# Transmission read from the left and from the right

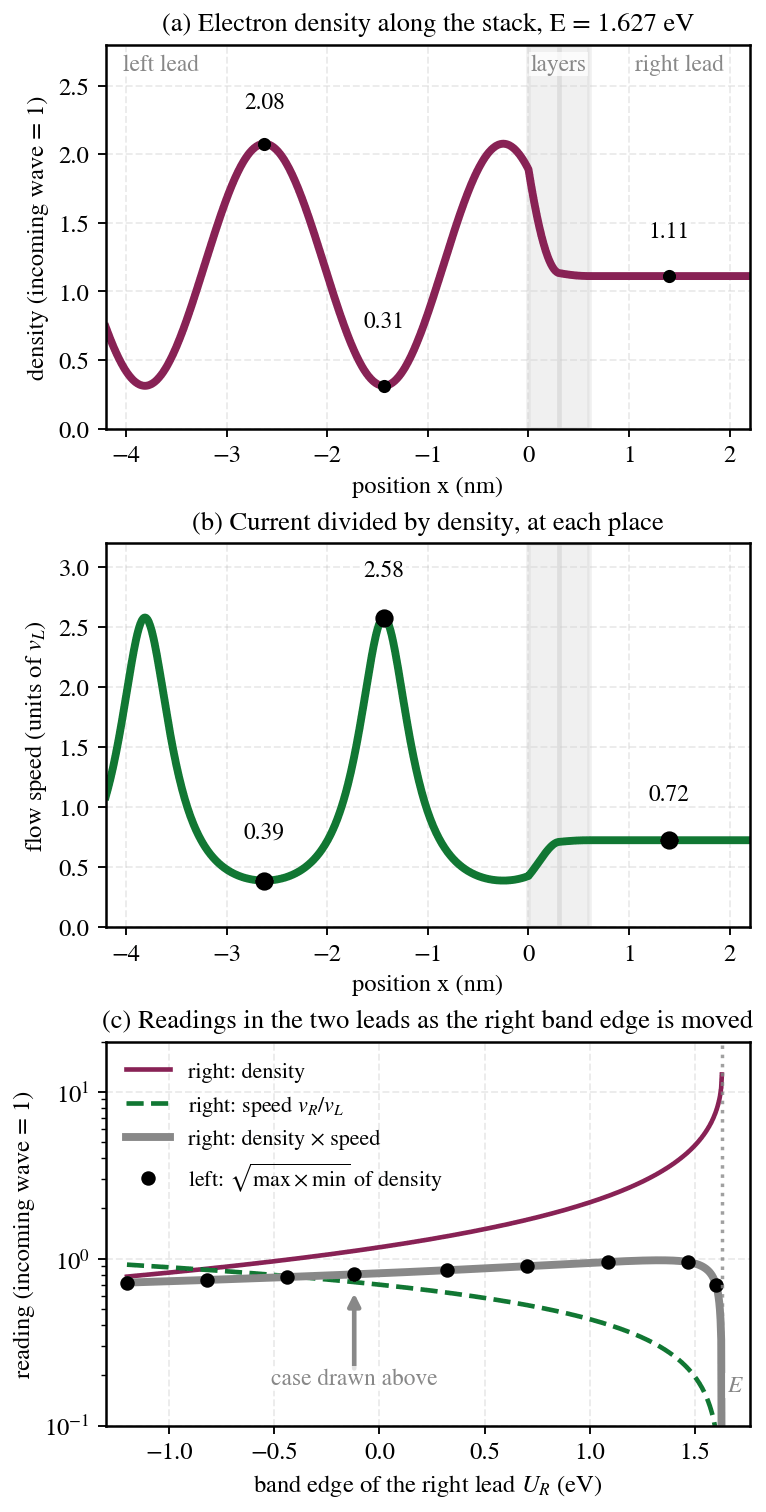

An electron wave of energy $E = 1.627$ eV meets two thin layers between unlike leads. This is an effective-mass calculation for a made-up stack. Its layers are only 0.3 nm thick, where an effective mass is a rough description, so the numbers belong to the model.

In panel (c) the band edge $U_R$ of the right lead is moved and everything else stays fixed. The table takes the dark red and dashed green curves at six positions that carry a black dot. On this logarithmic scale the eye manages about 5%. The product is worked out from the two readings, not taken from the grey curve.

| $U_R$ (eV) | density on the right | speed $v_R/v_L$ | product |
|---:|---:|---:|---:|
| −1.20 | 0.78 | 0.92 | 0.72 |
| −0.12 | 1.1 | 0.72 | 0.79 |
| 0.70 | 1.7 | 0.53 | 0.90 |
| 1.08 | 2.4 | 0.40 | 0.96 |
| 1.46 | 4.3 | 0.22 | 0.95 |
| 1.60 | 7.7 | below the frame | ? |

Here $v_L$ and $v_R$ are the speeds of a travelling wave in the left and right leads, and densities are relative to the incoming wave.

## The missing column

Now read the height of the black dot at each $U_R$ and set it beside the product. The two agree within the reading error, although the dots use nothing from the right lead. Each comes from the highest and lowest density of the ripple on the left.

On the right there is a single outgoing wave, so density times speed gives the current. On the left, the incoming wave of amplitude 1 overlaps a reflected one of amplitude $|r|$. The density swings between $(1+|r|)^2$ and $(1-|r|)^2$, and

$$\sqrt{\text{max}\times\text{min}} = 1-|r|^2 .$$

That is the incoming current minus the reflected current, in units of the incoming one. In a steady state it must equal what leaves on the right: the transmission $T$.

Panel (b) shows why no speed has to be measured on the left. Multiply the two marked extremes there: $2.58\times0.39\approx1.01$, which is 1 within rounding. The flow is fast where the density is low and slow where it is high, and the geometric mean of the two extreme speeds is exactly $v_L$. The geometric mean of the density extremes can therefore be paired with a speed of 1.

## Two dots, one ripple height

Compare the dots at 1.08 and 1.46 eV. Their heights can't be told apart by eye, so nearly the same current passes. The ripples need a sharper test: since $|r|=\sqrt{1-T}$, a 5% reading of a dot near 0.96 allows any $|r|$ from 0 to about 0.3. The calculated heights, 0.9554 and 0.9558, settle it: $|r|$ is 0.211 and 0.210. Both ripples have crests near 1.5 and troughs near 0.62; at most one is shifted sideways against the other.

Beyond the layers, the two cases are far from alike. The density rises by a factor $4.3/2.4\approx1.8$, while the speed falls by $0.40/0.22\approx1.8$. The current is carried by more density moving more slowly. A density on the right thus gives the transmission only when the speed there is known; the ripple on the left gives it without that knowledge.

## Filling the last row

At $U_R=1.60$ eV the green curve has dropped out of the frame, but the dot is still there. It reads about 0.7, and this is the product that belongs in the last row. Dividing by the density gives the unseen speed:

$$\frac{v_R}{v_L}\approx\frac{0.7}{7.7}\approx0.09 .$$

This can be tested without any density. In a parabolic band the speed goes as the square root of kinetic energy over mass. With masses of 0.041 and 0.084 electron masses in the left and right leads, and the left band edge at zero,

$$\frac{v_R}{v_L}=\sqrt{\frac{1.627-1.60}{1.627}\times\frac{0.041}{0.084}}\approx0.090 .$$

A ripple in front of the layers and a density behind them have together yielded the speed of the electron in the far lead.

Timing: the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
